\section*{Can a mixed siloxane film relax more slowly than its slowest-desorbing species?}

The cyclic siloxanes D4, D5 and D6 reach a lens surface from a purge gas of constant composition and temperature. They compete for the same adsorption sites, so the coverage of each depends on the other two. I know the adsorption and desorption rate of each species. Which relaxation rates does the film have? Can the coverages oscillate on their way to the steady state, and can the competition make the film relax more slowly than the slowest desorption rate?

\section*{Answer}

If the desorption rates are distinct, the coverages have no oscillating modes, and every relaxation rate exceeds the smallest desorption rate. Exactly one relaxation rate then lies between each two neighbouring desorption rates, and one lies above the largest. The problems below prove this for $n$ species and then treat the three siloxanes.

\subsection*{Problem 1: the rate equations}

Each molecule occupies one site, all sites are equivalent, and adsorbed molecules do not interact. Species $i$ covers a fraction $\theta_i$ of the sites. It adsorbs at the rate $a_i>0$ per empty site and desorbs at the rate $d_i>0$ per adsorbed molecule, both constant in time. The $d_i$ are distinct and numbered so that $d_1<d_2<\dots<d_n$. Write the rate equations in matrix form and find the steady state.

\textbf{Solution.} The empty fraction is $u=1-\sum_j\theta_j$, so
\begin{equation}
\dot\theta_i=a_i u-d_i\theta_i=a_i-\sum_j M_{ij}\theta_j,\qquad M_{ij}=d_i\delta_{ij}+a_i .
\label{eq:rate}
\end{equation}
In the steady state $\theta_{i,\infty}=a_iu_\infty/d_i$. The fractions add up to one, which gives
\begin{equation}
u_\infty=\frac{1}{1+\sum_i a_i/d_i}.
\label{eq:steady}
\end{equation}
A deviation $\delta_i=\theta_i-\theta_{i,\infty}$ obeys $\dot\delta=-M\delta$. A deviation along an eigenvector of $M$ with eigenvalue $r$ therefore varies as $e^{-rt}$, and the relaxation rates are the eigenvalues of $M$.

\subsection*{Problem 2: the equation for the rates}

Show that $r$ is an eigenvalue of $M$ if and only if
\begin{equation}
F(r)\equiv\sum_{i=1}^n\frac{a_i}{r-d_i}=1 .
\label{eq:secular}
\end{equation}

\textbf{Solution.} Let $Mv=rv$ with $v\neq0$, and let $S=\sum_j v_j$. Row $i$ reads
\begin{equation}
(r-d_i)\,v_i=a_iS .
\end{equation}
Suppose $S=0$. Then $(r-d_i)v_i=0$ for every $i$. Since the $d_i$ are distinct, at most one component of $v$ can differ from zero, and $S=0$ makes that one vanish as well. This contradicts $v\neq0$, so $S\neq0$.

The right-hand side is now nonzero for every $i$, hence $r\neq d_i$. Division gives $v_i=a_iS/(r-d_i)$, and the sum over $i$, divided by $S$, is Eq.~\eqref{eq:secular}.

Conversely, let $F(r)=1$ and take $v_i=a_i/(r-d_i)$. These components add up to one, and
\begin{equation}
(Mv)_i=\frac{d_ia_i}{r-d_i}+a_i=\frac{r\,a_i}{r-d_i}=r v_i ,
\end{equation}
so $r$ is an eigenvalue.

\subsection*{Problem 3: the interlacing theorem}

Show that $M$ has $n$ distinct real eigenvalues and that, in ascending order,
\begin{equation}
d_1<r_1<d_2<r_2<\dots<d_n<r_n .
\label{eq:interlace}
\end{equation}

\textbf{Solution.} For real $r$ away from the $d_i$,
\begin{equation}
F'(r)=-\sum_i\frac{a_i}{(r-d_i)^2}<0 ,
\end{equation}
so $F$ falls strictly on each interval between its poles. There are three kinds of interval.

\begin{itemize}
\item Below $d_1$ every term of $F$ is negative. The value 1 is not reached.
\item Between $d_k$ and $d_{k+1}$, $F$ falls from $+\infty$ to $-\infty$. It takes the value 1 once.
\item Above $d_n$, $F$ falls from $+\infty$ to $0$. It takes the value 1 once.
\end{itemize}

This makes $(n-1)+1=n$ distinct real roots. An $n\times n$ matrix has at most $n$ eigenvalues, so no complex one is left, and Eq.~\eqref{eq:interlace} holds. Real rates exclude oscillating modes, and $r_1>d_1>0$ means that every deviation dies out with time constants shorter than $1/d_1$.

\subsection*{Problem 4: how far the rates shift}

Let $A=\sum_i a_i$. Find the sum and the product of the relaxation rates. For $n\geq2$, compare the slowest rate with the rate $a_1+d_1$ at which species 1 would relax if it were alone.

\textbf{Solution.} The sum of the eigenvalues is the trace of $M$, so
\begin{equation}
\sum_k(r_k-d_k)=A .
\label{eq:trace}
\end{equation}
Each term is positive by Eq.~\eqref{eq:interlace}. Adsorption thus raises every rate above its lower neighbour $d_k$, and the shifts share the total $A$. In particular $r_n\leq d_n+A$.

The polynomials $\det(x\,\mathbf 1-M)$ and $\prod_i(x-d_i)\,[1-F(x)]$ both have degree $n$, leading coefficient 1 and the roots $r_k$. They are therefore equal, and $x=0$ gives
\begin{equation}
\prod_k r_k=\Bigl(1+\sum_i\frac{a_i}{d_i}\Bigr)\prod_k d_k=\frac{1}{u_\infty}\prod_k d_k .
\label{eq:product}
\end{equation}

For the slowest rate, Eq.~\eqref{eq:secular} can be rearranged to
\begin{equation}
r_1-d_1=\frac{a_1}{1+\sum_{i\geq2}a_i/(d_i-r_1)} .
\label{eq:slow}
\end{equation}
Since $r_1<d_2$, each term of the sum is positive and the denominator exceeds 1. Hence
\begin{equation}
d_1<r_1<d_1+a_1 .
\end{equation}
Competitors do slow the film down compared with species 1 alone, but they cannot push its slowest rate down to $d_1$.

\subsection*{Problem 5: filling a clean surface}

At $t=0$ all $\theta_i$ vanish. Find $\theta_i(t)$, and show that the total coverage $\Theta=\sum_i\theta_i$ rises monotonically.

\textbf{Solution.} The column $\dot\theta$ obeys $\ddot\theta=-M\dot\theta$ and starts from $\dot\theta_i(0)=a_i$. The right eigenvectors are $v^{(k)}_i=a_i/(r_k-d_i)$. The left eigenvectors are $w^{(k)}_i=1/(r_k-d_i)$, because
\begin{equation}
\sum_j w^{(k)}_jM_{ji}=\frac{d_i}{r_k-d_i}+F(r_k)=\frac{r_k}{r_k-d_i} .
\end{equation}
Left and right eigenvectors of different eigenvalues are orthogonal. For equal $k$ their product is
\begin{equation}
G_k=\sum_i\frac{a_i}{(r_k-d_i)^2}>0 .
\end{equation}
The projection of the initial column is $\sum_i w^{(k)}_ia_i=F(r_k)=1$. The expansion in the $n$ eigenvectors is therefore
\begin{equation}
\dot\theta_i(t)=\sum_k\frac{a_i}{(r_k-d_i)\,G_k}\,e^{-r_kt},
\label{eq:slope}
\end{equation}
and integration from the clean state gives
\begin{equation}
\theta_i(t)=\sum_k\frac{a_i}{(r_k-d_i)\,r_kG_k}\left(1-e^{-r_kt}\right).
\label{eq:fill}
\end{equation}
Summing Eq.~\eqref{eq:slope} over $i$ and using $F(r_k)=1$ once more,
\begin{equation}
\dot\Theta(t)=\sum_k\frac{e^{-r_kt}}{G_k}>0 .
\label{eq:total}
\end{equation}
The total coverage rises at all times. Integrating Eq.~\eqref{eq:total} from $t$ to infinity gives the missing coverage. No term in it decays more slowly than $e^{-r_1t}$, so
\begin{equation}
\Theta_\infty-\Theta(t)=\sum_k\frac{e^{-r_kt}}{r_kG_k}\leq\Theta_\infty e^{-r_1t}\leq\Theta_\infty e^{-d_1t} .
\label{eq:bound}
\end{equation}
The last bound needs no root of Eq.~\eqref{eq:secular}.

\subsection*{Problem 6: which species overshoot}

Show that, on an initially clean surface, species 1 rises monotonically, while each other species passes through one maximum above its steady coverage.

\textbf{Solution.} For $i=1$, all $r_k-d_1$ are positive. Every term in Eq.~\eqref{eq:slope} is then positive, and $\theta_1$ rises at all times.

For $i\geq2$, differentiate $\dot\theta_i=a_iu-d_i\theta_i$ and multiply by $e^{d_it}$:
\begin{equation}
\frac{d}{dt}\left(e^{d_it}\dot\theta_i\right)=a_i\dot u\,e^{d_it}<0 ,
\end{equation}
since $\dot u=-\dot\Theta<0$. The bracket falls strictly from its initial value $a_i>0$, so $\dot\theta_i$ has at most one zero. At late times the term $k=1$ dominates Eq.~\eqref{eq:slope}. Its coefficient is negative, because $r_1<d_2\leq d_i$. The slope thus changes sign once, from positive to negative. After this maximum $\theta_i$ falls towards $\theta_{i,\infty}$, so the maximum lies above the steady value.

These overshoots are not oscillations of a mode. They are sums of real exponentials with coefficients of different sign.

\subsection*{Problem 7: D4, D5 and D6 on the lens}

Take a model lens surface that is clean at $t=0$. The model assigns the smallest desorption rate to D6 and the largest to D4. All rates are assumed parameters, given as multiples of an assumed reference rate $\kappa=0.01\ \mathrm{s^{-1}}$:

\begin{center}
\begin{tabular}{cccc}
$i$ & species & $a_i/\kappa$ & $d_i/\kappa$ \\
\hline
1 & D6 & 0.1 & 0.05 \\
2 & D5 & 0.3 & 0.5 \\
3 & D4 & 0.6 & 2.0
\end{tabular}
\end{center}

Find the relaxation rates, the steady film and the overshoots. When has the total coverage come within a fraction $\varepsilon=0.01$ of its final value?

\textbf{Solution.} Before any root is computed, Eq.~\eqref{eq:interlace} places one rate between the desorption rates of D6 and D5, one between those of D5 and D4, and one above that of D4. Solving Eq.~\eqref{eq:secular} in these intervals gives
\begin{equation}
\frac{r_1}{\kappa}=0.0985,\qquad \frac{r_2}{\kappa}=0.727,\qquad \frac{r_3}{\kappa}=2.72 .
\end{equation}
The slowest time constant is $1/r_1=1020$ s. It is shorter than the desorption time of D6, $1/d_1=2000$ s, and longer than the time constant of D6 alone, $1/(a_1+d_1)=667$ s.

Equation~\eqref{eq:steady} gives an empty fraction $u_\infty=0.256$. The steady coverages follow from it, and the maxima from the zeros of Eq.~\eqref{eq:slope}:

\begin{center}
\begin{tabular}{cccc}
species & $\theta_{i,\infty}$ & maximum of $\theta_i$ & time of maximum (s) \\
\hline
D6 & 0.513 & none & none \\
D5 & 0.154 & 0.253 & $399$ \\
D4 & 0.0769 & 0.175 & $103$
\end{tabular}
\end{center}

D4 peaks first, at 2.27 times its steady coverage, and D5 peaks later. D6 keeps gaining sites while both decline. A film composition read at the D4 maximum would therefore overstate the final share of D4 on this model lens.

The total coverage keeps rising even while D4 and D5 decline from their maxima. The curves show $\Theta$ and the three coverages from Eq.~\eqref{eq:fill} against time on a logarithmic axis, for the initially clean surface with $\kappa=0.01\ \mathrm{s^{-1}}$ and the adsorption and desorption rates assumed above.

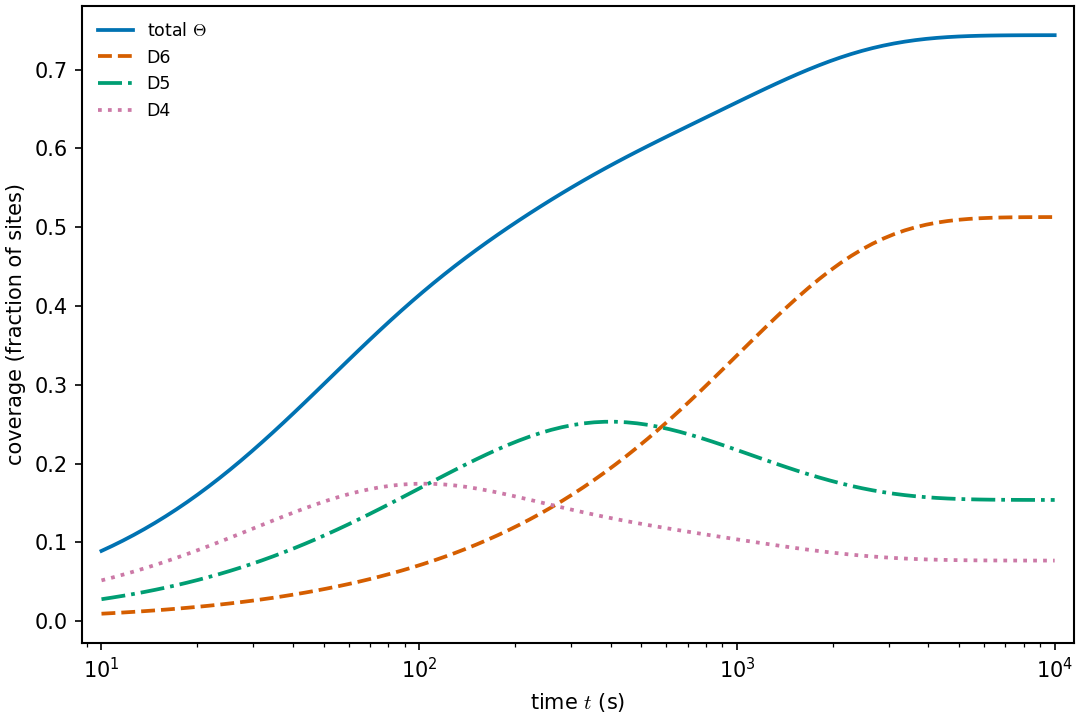

For the settling time, Eq.~\eqref{eq:bound} gives two upper bounds and Eq.~\eqref{eq:fill} the time itself:
\begin{equation}
t_\varepsilon=3470\ \mathrm{s}\;<\;\frac{\ln(1/\varepsilon)}{r_1}=4680\ \mathrm{s}\;<\;\frac{\ln(1/\varepsilon)}{d_1}=9210\ \mathrm{s} .
\end{equation}
The right-hand bound uses the desorption rate of D6 and nothing else. Under the premises of Problem 1 it holds for any positive adsorption rates of the three siloxanes, as long as D6 desorbs most slowly and the three desorption rates differ.